\section{Projected BCS as a Bessel polynomial and the PoST interpolation}

\subsection{Premises and conventions}

Consider $L$ levels $p$ with energies $\varepsilon_p$, each consisting of two spin orbitals $p\uparrow$ and $p\downarrow$. The pair creation operator and the electron number operator of a level are
\begin{equation}
P_p^\dagger=c_{p\uparrow}^\dagger c_{p\downarrow}^\dagger ,\qquad
\hat n_p=c_{p\uparrow}^\dagger c_{p\uparrow}+c_{p\downarrow}^\dagger c_{p\downarrow}.
\end{equation}
The fermion anticommutation rules give
\begin{equation}
[P_p,P_q^\dagger]=\delta_{pq}(1-\hat n_p),\qquad
[P_p^\dagger,P_q^\dagger]=0,\qquad (P_p^\dagger)^2=0 .
\label{eq:algebra}
\end{equation}
Pair operators of different levels therefore commute, and a level holds at most one pair. We take the pairing Hamiltonian
\begin{equation}
H=\sum_p\varepsilon_p\hat n_p-G\sum_{p,q}P_p^\dagger P_q ,\qquad G>0,
\label{eq:H}
\end{equation}
in which the terms $p=q$ are included and positive $G$ means attraction.

Since $H$ moves pairs as units, it leaves invariant the space of states with $N$ pairs and no singly occupied level. We work in this space throughout. An orthonormal basis is formed by the configurations $|S\rangle=\prod_{p\in S}P_p^\dagger|\mathrm{vac}\rangle$, where $S$ is a set of $N$ levels; by Eq.~\eqref{eq:algebra} the order of the factors introduces no sign. The terms $p=q$ of the interaction count the pairs, and each term $p\ne q$ moves one pair from $q$ to $p$. Hence
\begin{equation}
\langle S|H|S\rangle=2\sum_{p\in S}\varepsilon_p-GN,\qquad
\langle S'|H|S\rangle=-G
\label{eq:elements}
\end{equation}
when $S'$ differs from $S$ by the move of one pair, and all other elements vanish.

The reference determinant $|0\rangle$ has the $N$ lowest levels filled, and its energy is $E_0=\langle0|H|0\rangle$. Indices $i,j$ denote levels filled in $|0\rangle$, and $a,b$ denote empty ones. Any configuration can be written $|I,A\rangle$, where $I$ is the set of levels that have been emptied and $A$ the set that have been filled. The common size $k$ of these sets is the rank of the configuration, and it cannot exceed $k_{\max}=\min(N,L-N)$. Configurations of rank one are written $|ia\rangle$. All amplitudes are real, and wavefunctions are in intermediate normalisation, $\langle0|\Psi\rangle=1$.

\subsection{Powers of the pair excitation operator}

Define
\begin{equation}
T=\sum_{i,a}t_{ia}P_a^\dagger P_i .
\end{equation}
Each term is a double excitation of electrons and raises the rank by one, so $T^k=0$ for $k>k_{\max}$. In this section coupled cluster doubles (CCD) means the state $e^T|0\rangle$ with this $T$.

When $T^k$ is multiplied out, Eq.~\eqref{eq:algebra} removes every product in which a level occurs twice. A surviving product that leads to $|I,A\rangle$ is specified by a one-to-one assignment $\sigma$ of the levels in $I$ to those in $A$, together with an ordering of the $k$ factors. The factors commute, so the $k!$ orderings contribute equally:
\begin{equation}
T^k|0\rangle=k!\sum_{|I|=|A|=k}\Bigl(\sum_{\sigma}\prod_{i\in I}t_{i\sigma(i)}\Bigr)|I,A\rangle .
\label{eq:Tk}
\end{equation}
The sum in parentheses is the permanent of the block of $t$ with rows $I$ and columns $A$. For $k=2$ it equals $t_{ia}t_{jb}+t_{ib}t_{ja}$.

Now let the amplitudes factorise,
\begin{equation}
t_{ia}=x_i\,y_a .
\label{eq:factor}
\end{equation}
Each of the $k!$ assignments then gives the same product, which supplies a second factorial:
\begin{equation}
T^k|0\rangle=(k!)^2\sum_{|I|=|A|=k}\ \prod_{i\in I}x_i\prod_{a\in A}y_a\;|I,A\rangle .
\label{eq:Tkfactor}
\end{equation}

\subsection{The projected BCS state}

The Bardeen--Cooper--Schrieffer (BCS) state is
\begin{equation}
|\mathrm{BCS}\rangle=\prod_p\bigl(u_p+v_pP_p^\dagger\bigr)|\mathrm{vac}\rangle ,\qquad u_p^2+v_p^2=1 .
\end{equation}
Its number projection (PBCS) is obtained by deleting all components whose number of pairs differs from $N$. Expanding the product shows that $|S\rangle$ has the coefficient $\prod_{p\in S}v_p\prod_{p\notin S}u_p$. We require $v_i\ne0$ and $u_a\ne0$, so that the coefficient $\prod_iv_i\prod_au_a$ of the reference is nonzero, and divide by it. Emptying level $i$ replaces a factor $v_i$ by $u_i$, and filling level $a$ replaces $u_a$ by $v_a$. With
\begin{equation}
x_i=\frac{u_i}{v_i},\qquad y_a=\frac{v_a}{u_a},
\label{eq:xy}
\end{equation}
the projected state in intermediate normalisation is
\begin{equation}
|\mathrm{PBCS}\rangle=\sum_{k=0}^{k_{\max}}\ \sum_{|I|=|A|=k}\ \prod_{i\in I}x_i\prod_{a\in A}y_a\;|I,A\rangle .
\end{equation}
The inner sum is the one in Eq.~\eqref{eq:Tkfactor}. The modified Bessel function of order zero has the series $I_0(z)=\sum_{k\ge0}(z/2)^{2k}/(k!)^2$, and therefore
\begin{equation}
|\mathrm{PBCS}\rangle=\sum_{k=0}^{k_{\max}}\frac{T^k}{(k!)^2}|0\rangle
=I_0\bigl(2\sqrt T\bigr)|0\rangle
=\Bigl(1+T+\tfrac14T^2+\tfrac1{36}T^3+\cdots\Bigr)|0\rangle .
\label{eq:bessel}
\end{equation}
The series of $I_0$ contains even powers of its argument alone, so no square root of an operator has to be constructed. It terminates at $k_{\max}$, and the term Bessel polynomial refers here to this terminating series. Conversely, Eq.~\eqref{eq:xy} can be solved for $u_p$ and $v_p$ given any real $x_i$ and $y_a$, so every state of the form \eqref{eq:bessel} with factorised amplitudes is a projected BCS state.

The exponential cancels one of the two factorials in Eq.~\eqref{eq:Tkfactor}, whereas the Bessel polynomial cancels both. For the same factorised $T$, the coefficient of a configuration of rank $k$ is thus $k!$ times as large in CCD as in PBCS. In particular, the coefficient of $T^2$ is $1/2$ in CCD and $1/4$ in PBCS.

\subsection{The polynomial similarity transformation}

Both states belong to the family
\begin{equation}
|\Psi\rangle=F(T)|0\rangle,\qquad F(T)=1+T+\sum_{k=2}^{k_{\max}}a_kT^k ,
\end{equation}
in which we now allow general amplitudes $t_{ia}$. A one-parameter interpolation between the two sets of coefficients is
\begin{equation}
a_k=\frac1{(k!)^{\alpha}},\qquad a_2=2^{-\alpha},\qquad 1\le\alpha\le2 .
\label{eq:alpha}
\end{equation}
The value $\alpha=1$ gives the exponential and $\alpha=2$ the Bessel polynomial.

Because $F-1$ is nilpotent, the geometric series in $F-1$ terminates and provides the inverse,
\begin{equation}
F^{-1}=1-T+(1-a_2)T^2+\cdots .
\end{equation}
The operator $\bar H=F^{-1}HF$ is then similar to $H$ and has the same spectrum. Polynomial similarity transformation (PoST) theory determines the energy and the amplitudes from the projections
\begin{equation}
E=\langle0|\bar H|0\rangle,\qquad \langle ia|\bar H|0\rangle=0 .
\label{eq:post}
\end{equation}
For $\alpha=1$ these are the CCD equations. For every $\alpha$, including $\alpha=2$, the energy $E$ below is this projected energy and not the expectation value of $H$ in $|\Psi\rangle$.

Acting to the left, $T$ lowers the rank: $\langle0|T=0$ and $\langle ia|T=t_{ia}\langle0|$. It follows that $\langle0|F^{-1}=\langle0|$ and $\langle ia|F^{-1}=\langle ia|-t_{ia}\langle0|$, which turns Eq.~\eqref{eq:post} into
\begin{equation}
E=\langle0|H|\Psi\rangle,\qquad \langle ia|H|\Psi\rangle=E\,t_{ia}.
\label{eq:projected}
\end{equation}
By Eq.~\eqref{eq:elements}, $H$ changes the rank by at most one. These equations therefore involve the components of $|\Psi\rangle$ up to rank two, and the choice of $F$ enters through the single number $a_2$.

The reference is connected to each $|ia\rangle$ by the element $-G$, so
\begin{equation}
E=E_0-G\sum_{i,a}t_{ia}.
\label{eq:energy}
\end{equation}
The configuration $|ia\rangle$ has the diagonal element $E_0+2(\varepsilon_a-\varepsilon_i)$ and is connected to others by four kinds of move. The move $a\to i$ restores the reference, whose coefficient is one. A move $a\to b$ leads to the coefficient $t_{ib}$, and a move $j\to i$ to $t_{ja}$. A move $j\to b$ leads to rank two, where Eq.~\eqref{eq:Tk} gives the coefficient $2a_2(t_{ia}t_{jb}+t_{ib}t_{ja})$. Collecting these terms and subtracting $Et_{ia}$, with $E$ from Eq.~\eqref{eq:energy}, we obtain
\begin{equation}
\begin{split}
0={}&-G+2(\varepsilon_a-\varepsilon_i)t_{ia}
-G\sum_{b\ne a}t_{ib}-G\sum_{j\ne i}t_{ja}\\
&+G\,t_{ia}\sum_{j,b}t_{jb}
-2a_2G\sum_{j\ne i}\sum_{b\ne a}\bigl(t_{ia}t_{jb}+t_{ib}t_{ja}\bigr).
\end{split}
\label{eq:amplitude}
\end{equation}
Of the two quadratic terms, the first comes from the correlation energy $E-E_0$ and the second from the coupling to rank two.

\subsection{The two-level model}

Let the levels form two shells, each of $\Omega\ge2$ degenerate levels, with the single-particle gap $\varepsilon_a-\varepsilon_i=\Delta>0$. Take $N=\Omega$ pairs, so that the reference fills the lower shell. The Hamiltonian and the reference are invariant under permutations of the levels within either shell, and we seek amplitudes with the same symmetry, $t_{ia}=t$. These factorise with $x_i=1$ and $y_a=t$, so the state with $\alpha=2$ is a projected BCS state.

In Eq.~\eqref{eq:amplitude} each restricted single sum has $\Omega-1$ terms, the unrestricted double sum has $\Omega^2$, and the restricted double sum has $(\Omega-1)^2$ terms equal to $2t^2$. All the amplitude equations reduce to one quadratic,
\begin{equation}
G\bigl[\Omega^2-4a_2(\Omega-1)^2\bigr]t^2+2\bigl[\Delta-G(\Omega-1)\bigr]t-G=0 ,
\label{eq:quadratic}
\end{equation}
and the energy is $E=E_0-G\Omega^2t$. With the abbreviations
\begin{equation}
g=\frac{G}{2\Delta},\qquad Q=\Omega^2-4a_2(\Omega-1)^2,\qquad B=1-2(\Omega-1)g ,
\end{equation}
division by $2\Delta$ gives
\begin{equation}
gQt^2+Bt-g=0,\qquad E-E_0=-2\Delta\,\Omega^2g\,t .
\label{eq:scaled}
\end{equation}
We select the root that vanishes as $g\to0$, for which $|\Psi\rangle$ tends to the reference:
\begin{equation}
t=\frac{2g}{B+\sqrt{D}},\qquad D=B^2+4g^2Q .
\label{eq:root}
\end{equation}

\subsection{Condition for real amplitudes}

Hold $a_2$ fixed and vary $G$. If $Q\ge0$, the discriminant $D$ is a sum of two non-negative terms. If $Q<0$, it is negative at the coupling
\begin{equation}
G_0=\frac{\Delta}{\Omega-1},
\end{equation}
where $B$ vanishes. Thus $D\ge0$ for all $G>0$ if and only if
\begin{equation}
a_2\le a_{\mathrm c}=\frac{\Omega^2}{4(\Omega-1)^2}.
\label{eq:bound}
\end{equation}
For $a_2<a_{\mathrm c}$ we have $\sqrt D>|B|$, and the root \eqref{eq:root} is real, finite and positive at every coupling. At $a_2=a_{\mathrm c}$ the equation is linear, and its solution $t=g/B$ is real but has a pole at $G_0$. A finite real amplitude for all $G$ therefore requires the strict inequality, which in the parametrisation \eqref{eq:alpha} reads
\begin{equation}
\alpha>\alpha_{\mathrm c}=2-2\log_2\frac{\Omega}{\Omega-1}.
\label{eq:alphac}
\end{equation}

The bound $a_{\mathrm c}$ decreases monotonically with $\Omega$ and approaches $1/4$ from above. The Bessel polynomial consequently satisfies the strict inequality for every $\Omega$; it has $Q=2\Omega-1$. For $\Omega=2$, $3$ and $4$ the bound is $1$, $9/16$ and $4/9$, so the CCD value $1/2$ violates it for every $\Omega\ge4$.

For $a_{\mathrm c}<a_2\le1/2$ the condition $D<0$ reads $|\Delta-G(\Omega-1)|<G\sqrt{-Q}$. In this range $-Q\le2(\Omega-1)^2-\Omega^2<(\Omega-1)^2$, so the roots are complex in the finite interval
\begin{equation}
G_-<G<G_+,\qquad G_\mp=\frac{\Delta}{\Omega-1\pm\sqrt{-Q}} .
\label{eq:window}
\end{equation}
Above $G_+$ both $B$ and $Q$ are negative. The roots then have the positive product $-1/Q$ and the negative sum $-B/(gQ)$, so both are negative and both give $E>E_0$. By the variational principle the ground-state energy does not exceed $E_0$, so neither root gives it.

\subsection{The coefficient that reproduces the ground state}

The ground state of $H$ in the space of paired configurations is the full configuration interaction (FCI) state, and we mark its properties with an asterisk. The off-diagonal elements \eqref{eq:elements} are non-positive, and any two configurations are linked by a sequence of moves. By the Perron--Frobenius theorem the ground state is then nondegenerate, and it is the one eigenvector whose coefficients can all be chosen positive. A permutation within a shell commutes with $H$ and preserves positivity, so it leaves this state unchanged. All configurations of rank $k$ thus share one coefficient $w_k>0$, with $w_0=1$.

A configuration of rank $k$ has the diagonal element $E_0+2k\Delta$. It admits $k^2$ moves from the upper shell to the lower, $(\Omega-k)^2$ moves from the lower to the upper, and $2k(\Omega-k)$ moves within the shells. The eigenvalue equation is therefore
\begin{equation}
\bigl[2k\Delta-2Gk(\Omega-k)-(E^*-E_0)\bigr]w_k
=Gk^2w_{k-1}+G(\Omega-k)^2w_{k+1}
\label{eq:recursion}
\end{equation}
for $k=0,\dots,\Omega$. There are $\binom{\Omega}{k}^2$ configurations of rank $k$, so their normalised sum has the coefficient $\binom{\Omega}{k}w_k$. In the basis of these sums, Eq.~\eqref{eq:recursion} is the eigenvalue problem of the symmetric tridiagonal matrix
\begin{equation}
H_{kk}=E_0+2k\Delta-2Gk(\Omega-k),\qquad H_{k,k+1}=-G(k+1)(\Omega-k).
\label{eq:matrix}
\end{equation}

By Eq.~\eqref{eq:Tkfactor}, the state $F(T)|0\rangle$ assigns the coefficient $(k!)^2a_kt^k$ to a configuration of rank $k$. It coincides with the FCI state when the amplitude and the coefficients are
\begin{equation}
t^*=w_1,\qquad a_k^*=\frac{w_k}{(k!)^2w_1^k},\qquad\text{in particular}\quad a_2^*=\frac{w_2}{4w_1^2}.
\label{eq:astar}
\end{equation}
The row $k=0$ of Eq.~\eqref{eq:recursion} gives $E^*-E_0=-G\Omega^2t^*$. With this relation the row $k=1$ becomes Eq.~\eqref{eq:quadratic} with $t=t^*$ and $a_2=a_2^*$. At each coupling, then, the PoST equation with $a_2=a_2^*$ has a real root that gives the FCI energy, whatever values the higher $a_k$ take.

Two properties of $a_2^*$ follow at once. At $G=G_0$ the quadratic reduces to $Q\,t^{*2}=1$, so $Q>0$ and $a_2^*<a_{\mathrm c}$ there. For $\Delta=0$, the choice $w_k=1$ with $E^*-E_0=-G\Omega^2$ solves Eq.~\eqref{eq:recursion}, because $\Omega^2-2k(\Omega-k)=k^2+(\Omega-k)^2$. This solution is positive and is therefore the ground state. A nondegenerate eigenvector depends continuously on $\Delta/G$, so $t^*\to1$ and $a_k^*\to1/(k!)^2$ as $G/\Delta\to\infty$. The ground state tends to the Bessel polynomial at strong coupling.

\subsection{The weak-coupling limit}

We now expand in $g$ at fixed $\Omega$. The reference is nondegenerate at $g=0$, so perturbation theory gives each $w_k$ as a power series in $g$. Since $k$ moves are needed to reach rank $k$, we have $w_k=O(g^k)$. Dividing Eq.~\eqref{eq:recursion} by $2\Delta$ and eliminating the energy gives
\begin{equation}
\bigl[k-2k(\Omega-k)g+\Omega^2g\,w_1\bigr]w_k=gk^2w_{k-1}+g(\Omega-k)^2w_{k+1}.
\label{eq:recg}
\end{equation}
At order $g^k$ this is $w_k=kg\,w_{k-1}$, so that
\begin{equation}
w_k=k!\,g^k\,[1+O(g)],\qquad a_k^*=\frac1{k!}+O(g).
\label{eq:leading}
\end{equation}
The coefficients tend to those of the exponential, and in particular $a_2^*\to1/2$.

To find the approach to this limit, solve the rows $k=1$ and $k=2$ for $w_1$ and $w_2/w_1$. The terms $\Omega^2gw_1$, $w_2$ and $w_3/w_1$ are corrections of relative order $g^2$, so the leading values \eqref{eq:leading} suffice in them:
\begin{equation}
\begin{split}
w_1&=g\,\frac{1+2(\Omega-1)^2g^2}{1-2(\Omega-1)g+\Omega^2g^2}+O(g^4),\\
\frac{w_2}{w_1}&=2g\,\frac{1+\tfrac32(\Omega-2)^2g^2}{1-2(\Omega-2)g+\tfrac12\Omega^2g^2}+O(g^4).
\end{split}
\end{equation}
Expansion of the denominators yields
\begin{equation}
\begin{split}
w_1&=g\Bigl\{1+2(\Omega-1)g+\bigl[6(\Omega-1)^2-\Omega^2\bigr]g^2\Bigr\}+O(g^4),\\
\frac{w_2}{w_1}&=2g\Bigl\{1+2(\Omega-2)g+\tfrac12\bigl[11(\Omega-2)^2-\Omega^2\bigr]g^2\Bigr\}+O(g^4).
\end{split}
\label{eq:wseries}
\end{equation}
The second brace divided by the first is $1-2g-6(\Omega-2)g^2+O(g^3)$. Equation~\eqref{eq:astar} then gives
\begin{equation}
a_2^*=\frac12-g-3(\Omega-2)g^2+O(g^3),\qquad
\alpha^*=-\log_2a_2^*=1+\frac{2g}{\ln2}+O(g^2).
\label{eq:a2series}
\end{equation}
The exponent $\alpha^*$ is a continuous function of the coupling that starts from $1$ and tends to $2$ as $G/\Delta\to\infty$.

For comparison, iterating Eq.~\eqref{eq:scaled} with a constant $a_2$ gives
\begin{equation}
t=g+2(\Omega-1)g^2+\bigl[4(1+a_2)(\Omega-1)^2-\Omega^2\bigr]g^3+O(g^4).
\label{eq:tseries}
\end{equation}
The correlation energy is proportional to $gt$. Comparison with $t^*=w_1$ in Eq.~\eqref{eq:wseries} shows that every $a_2$ reproduces the FCI energy through third order in $g$, and that agreement at fourth order holds if and only if $a_2=1/2$. For $\Omega\ge4$ this value violates Eq.~\eqref{eq:bound}. No constant $a_2$ can then give both the fourth-order energy and a real amplitude at all couplings; to meet both requirements, the interpolation parameter must depend on $G$.

The energy error caused by a given $a_2$ follows by subtracting the quadratic obeyed by $t^*$, which contains $a_2^*$, from the one obeyed by $t$:
\begin{equation}
(t-t^*)\bigl[B+gQ(t+t^*)\bigr]=4g(\Omega-1)^2(a_2-a_2^*)\,t^{*2}.
\end{equation}
Here $Q$ is evaluated with $a_2$. The bracket tends to one as $g\to0$, and wherever it is nonzero
\begin{equation}
E-E^*=-\frac{8\Delta\,\Omega^2(\Omega-1)^2g^2\,t^{*2}\,(a_2-a_2^*)}{B+gQ(t+t^*)} .
\label{eq:error}
\end{equation}
Inserting $t^*=g+O(g^2)$ and Eq.~\eqref{eq:a2series}, we find for three choices of the coefficient
\begin{equation}
E-E^*=\Delta\,\Omega^2(\Omega-1)^2\times
\begin{cases}
2g^4+O(g^5), & a_2=\tfrac14,\\
-8g^5+O(g^6), & a_2=\tfrac12,\\
-24(\Omega-2)g^6+O(g^7), & a_2=\tfrac12-g .
\end{cases}
\label{eq:orders}
\end{equation}
For sufficiently small $g$ the Bessel polynomial gives an energy above the FCI value and CCD gives one below it. Including the term linear in $g$ in $a_2$ removes the fifth-order error of CCD.

\subsection{Numerical illustration at weak coupling}

Take a model with the assumed parameters $\Omega=8$, $\Delta=1$~eV and $G=0.01$~eV, for which $g=0.00500$. All the results below are properties of this model. Equations~\eqref{eq:bound} and \eqref{eq:alphac} give $a_{\mathrm c}=0.327$ and $\alpha_{\mathrm c}=1.61$. CCD violates the bound, and by Eq.~\eqref{eq:window} its amplitude is complex between $G_-=0.0779$~eV and $G_+=0.855$~eV. The chosen coupling lies below $G_-$, so the CCD amplitude is real.

Compared with the constant coefficients $1/2$ of CCD and $1/4$ of the Bessel polynomial, the ground-state coefficient $a_2^*$ of Eq.~\eqref{eq:astar} passes from the first to the second as $G$ grows at fixed $\Omega=8$ and $\Delta=1$~eV. The figure shows that the approximation $1/2-g$ follows it only at weak coupling. The coefficient $a_2^*$ falls below the bound $a_{\mathrm c}$ between $G_-$ and $G_+$, the interval in which the CCD amplitude is complex.

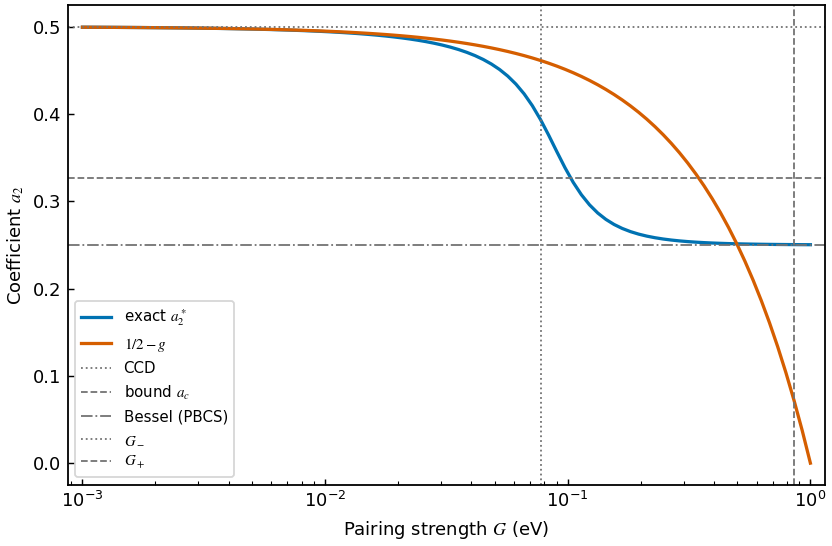

Diagonalising the matrix \eqref{eq:matrix} gives $E^*-E_0=-3.444141$~meV. Its lowest eigenvector, inserted in Eq.~\eqref{eq:astar}, gives $t^*=0.005381$ and $a_2^*=0.49450$, which corresponds to $\alpha^*=1.0159$. The three terms of the series \eqref{eq:a2series} sum to 0.49455. The table lists the PoST correlation energies from Eqs.~\eqref{eq:scaled} and \eqref{eq:root}, their errors, and the leading terms of Eq.~\eqref{eq:orders}.

\begin{center}
\begin{tabular}{lcrrr}
\hline
Polynomial & $a_2$ & $E-E_0$ (meV) & $E-E^*$ ($\mu$eV) & Leading term ($\mu$eV)\\
\hline
Bessel & $1/4$ & $-3.439370$ & $4.7713$ & $3.9200$\\
Exponential (CCD) & $1/2$ & $-3.444248$ & $-0.1075$ & $-0.0784$\\
Interpolated & $1/2-g$ & $-3.444151$ & $-0.0097$ & $-0.0071$\\
\hline
\end{tabular}
\end{center}

Each error has the sign of its leading term and lies between $1$ and $3/2$ times that term; the unexpanded formula \eqref{eq:error} reproduces all three errors. Because $a_2^*$ lies just 0.0055 below $1/2$, the CCD error is smaller in magnitude than that of the Bessel polynomial by a factor of 44. Lowering $a_2$ from $1/2$ to $1/2-g=0.495$, that is, raising $\alpha$ from $1$ to 1.0145, reduces the error by a further factor of 11.